# Notes on the surface dipole term: limits, scaling and wrapped ions

## Premises and result

A neutral cell of volume $V$ holds charges $q_i$ at $\mathbf r_i$, with dipole $\mathbf M=\sum_i q_i\mathbf r_i$. Neutrality makes $\mathbf M$ independent of the origin. I repeat the cell over a sphere, embed the sphere in a medium of relative permittivity $\varepsilon'$, and let its radius $R$ grow without limit. I use SI units. $E_{\rm Ewald}$ is the Ewald energy per cell with the $\mathbf k=0$ term omitted.

The Ewald potential is periodic, so its mean field is zero. The true potential inside the sphere differs from it by a constant and by the potential $-\mathbf E_{\rm in}\cdot\mathbf r$ of the macroscopic field, which belongs to the polarisation $\mathbf P=\mathbf M/V$.

To find that field I put $\mathbf P$ along $z$ and write $\phi=Az$ inside and $\phi=B\cos\theta/r^2$ outside. Continuity of $\phi$ and of the normal displacement gives

$$AR=\frac{B}{R^2},\qquad P-\varepsilon_0A=\frac{2\varepsilon_0\varepsilon' B}{R^3}
\quad\Rightarrow\quad \mathbf E_{\rm in}=-\frac{\mathbf P}{\varepsilon_0(2\varepsilon'+1)}.$$

The energy is half the sum of charge times potential. The constant drops out by neutrality, and the linear part contributes $-\tfrac12\mathbf M\cdot\mathbf E_{\rm in}$:

$$E=E_{\rm Ewald}+U,\qquad U=\frac{M^2}{2\varepsilon_0(2\varepsilon'+1)V}.$$

In Gaussian units $U=2\pi M^2/[(2\varepsilon'+1)V]$.

**Check on a lattice.** I place one point dipole $p$ along $z$ on each site of a simple cubic lattice in vacuum. Summed over spheres, the dipole interactions cancel by cubic symmetry, so $E=0$. For the Ewald part I smear the dipoles, with $g(k)=e^{-k^2/4\alpha^2}$ as the squared form factor, and subtract the self-energy. Symmetry replaces $k_z^2/k^2$ by $1/3$:

$$E_{\rm Ewald}=\frac{p^2}{6\varepsilon_0}\lim_{\alpha\to\infty}\left[\frac1V\sum_{\mathbf k\ne0}g-\int\!\frac{d^3k}{(2\pi)^3}\,g\right]=-\frac{p^2}{6\varepsilon_0V}.$$

By Poisson summation the full sum and the integral cancel in this limit, which leaves minus the missing term $g(0)/V$. Adding $U$ at $\varepsilon'=1$ restores $E=0$.

## Dimensional analysis

From $M$, $V$ and $\varepsilon_0$ I can form one energy, $M^2/(\varepsilon_0V)$. Hence

$$U=\frac{M^2}{\varepsilon_0V}\,f(\varepsilon',\text{shape},\text{direction of }\mathbf M),$$

and for the sphere $f=1/[2(2\varepsilon'+1)]$. At fixed $\mathbf P$, $U$ grows as $V$; at fixed $\mathbf M$ it falls as $1/V$.

## Regimes of the surrounding medium

Let $s=1/(2\varepsilon'+1)$. Expansion about the two ends gives

- near vacuum, $\varepsilon'=1+\delta$: $s=\tfrac13-\tfrac29\delta+O(\delta^2)$;
- for large $\varepsilon'$: $s=\dfrac1{2\varepsilon'}\left(1-\dfrac1{2\varepsilon'}+\dots\right)$.

The leading forms $1/3$ and $1/(2\varepsilon')$ meet at $\varepsilon'=3/2$, which I take as the crossover. As $\varepsilon'\to\infty$, the conducting or "tin-foil" boundary, $U\to0$.

## Regimes of shape, in vacuum

Now the cells fill a growing ellipsoid of fixed shape with semi-axes $a_j$. A uniform polarisation has the Fourier field $-\hat{\mathbf k}(\hat{\mathbf k}\cdot\mathbf P)\chi_{\mathbf k}/\varepsilon_0$, where $\chi$ is 1 inside the body and 0 outside. Its energy $-\tfrac12\int\mathbf P\cdot\mathbf E\,d^3r$ therefore averages $(\hat{\mathbf k}\cdot\mathbf P)^2$ with weight $|\chi_{\mathbf k}|^2$. This weight depends on the length of the vector $(a_1k_1,a_2k_2,a_3k_3)$ alone, so the direction $\mathbf n$ of that vector is isotropic:

$$U=\frac{\mathbf M\cdot\mathsf N\cdot\mathbf M}{2\varepsilon_0V},\qquad N_{ij}=\left\langle\frac{k_ik_j}{k^2}\right\rangle_{\mathbf n},\quad k_j=\frac{n_j}{a_j},\qquad \operatorname{tr}\mathsf N=1.$$

For a spheroid with polar-to-equatorial axis ratio $\kappa$, setting $t=n_z$ gives

$$N_z=\int_0^1\frac{t^2\,dt}{\kappa^2+(1-\kappa^2)t^2}.$$

**Slab, $\kappa\to0$.** I subtract from 1 and scale $t=\kappa y$:
$$1-N_z\simeq\kappa\int_0^\infty\frac{dy}{1+y^2}=\frac{\pi\kappa}2.$$
The limit is $U=M_z^2/(2\varepsilon_0V)$ for any direction of $\mathbf M$, since $N_x=N_y=(1-N_z)/2\to0$.

**Near the sphere, $\kappa=1+\delta$.** Differentiating under the integral gives $N_z=\tfrac13-\tfrac4{15}\delta+O(\delta^2)$.

**Needle, $\kappa\to\infty$.** The integral is elementary:
$$N_z=\frac1{\kappa^2-1}\left[\frac{\kappa\,\operatorname{arcosh}\kappa}{\sqrt{\kappa^2-1}}-1\right]\simeq\frac{\ln(2\kappa)-1}{\kappa^2}.$$
Polarisation along the axis costs nothing in the limit; across it, $N_x\to\tfrac12$.

| $\kappa$ | $N_z$ from the integral | $N_z$ from the leading form |
|---|---|---|
| 0.1 | 0.861 | 0.843 (slab) |
| 10 | 0.0203 | 0.0200 (needle) |

I place the slab–needle crossover at $N_z=\tfrac12$, halfway between the two limits. It lies at $\kappa=$ 0.551.

## What wrapping does to $U$

My model system is a memory oxide with mobile cations of assumed charge $q=$ 1 $e$ and compensating negative ions. All ions are rigid point charges in a cubic cell of edge $L$, and the boundary is again the sphere in a medium $\varepsilon'$.

A cation leaves through the upper $z$ face and is put back at $z-L$. $E_{\rm Ewald}$ is periodic and stays the same, but $M_z$ becomes $M_z-qL$. With $m=M_z/(qL)$ taken just before wrapping,

$$\Delta U=\frac{(M_z-qL)^2-M_z^2}{2\varepsilon_0(2\varepsilon'+1)L^3}=\frac{q^2}{2\varepsilon_0(2\varepsilon'+1)L}\,(1-2m).$$

- **Small $|m|$:** the jump is positive and scales as $1/L$, with relative correction $-2m$.
- **Large $m$:** it is negative, $\Delta U\simeq-2m\,q^2/[2\varepsilon_0(2\varepsilon'+1)L]$, with correction factor $1-1/(2m)$.
- **Crossover:** the sign changes at $m=\tfrac12$, where wrapping turns $M_z=qL/2$ into $-qL/2$.

If I hold $P_z=M_z/L^3>0$ fixed while changing the cell, $m=P_zL^2/q$. The crossover becomes a length,

$$L_\times=\sqrt{\frac{q}{2P_z}},$$

and for $L\gg L_\times$ the jump grows in size with the cell: $\Delta U\simeq-qP_zL/[\varepsilon_0(2\varepsilon'+1)]$.

The force also jumps. Between wraps the surface term exerts $-q_i\mathbf M/[\varepsilon_0(2\varepsilon'+1)V]$ on ion $i$, so one wrap changes the force on every ion in the cell.

## Numbers for the model oxide

I assume $P_z=$ 0.01 C/m² just before the wrap. Then $L_\times=$ 2.83 nm.

| $L$ (nm) | $m$ | $\Delta U$, $\varepsilon'=1$ (eV) | $\Delta U$, $\varepsilon'=$ 100 (meV) |
|---|---|---|---|
| 2 | 0.250 | 0.755 | 11.3 |
| 4 | 0.999 | −0.752 | −11.2 |
| 8 | 3.99 | −2.63 | −39.3 |

The first cell lies below $L_\times$ and the other two above it, hence the change of sign.

All the curves of $\Delta U$ against $L$ cross zero at the same edge, $L_\times$, whatever the permittivity $\varepsilon'$ of the surroundings. They are drawn for fixed $P_z=$ 0.01 C/m² and $q=$ 1 $e$. A larger $\varepsilon'$ flattens the curve on both sides of the crossing.

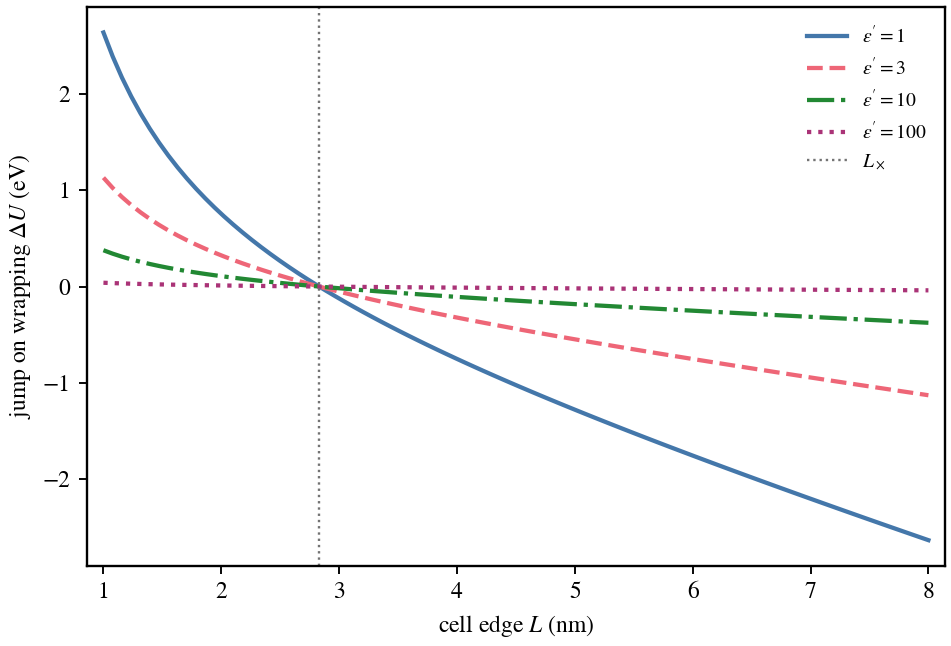

Temperature sets one more crossover. $|\Delta U|=k_BT$ at

$$\varepsilon'_T=\frac12\left[\frac{q^2|1-2m|}{2\varepsilon_0Lk_BT}-1\right].$$

For the smallest cell at 300 K, where $k_BT=$ 25.9 meV, this is $\varepsilon'_T=$ 43.3. In vacuum the jump exceeds $k_BT$; at $\varepsilon'=$ 100 it is below $k_BT$.

## Consequence for the bookkeeping

I can remove the jump at finite $\varepsilon'$ by accumulating $\mathbf M$ from displacements, $d\mathbf M=\sum_iq_i\,d\mathbf r_i$, without subtracting $qL$ at a wrap. $U$ is then continuous along the trajectory. But a cation that crosses the whole cell and returns to its starting point modulo $L$ has added $qL$ to $M_z$, so $U$ depends on the path as well as on the wrapped positions. With $\varepsilon'\to\infty$ the surface term vanishes for either definition of $\mathbf M$, and the energy is a continuous, periodic function of the ion positions as long as no two ions coincide.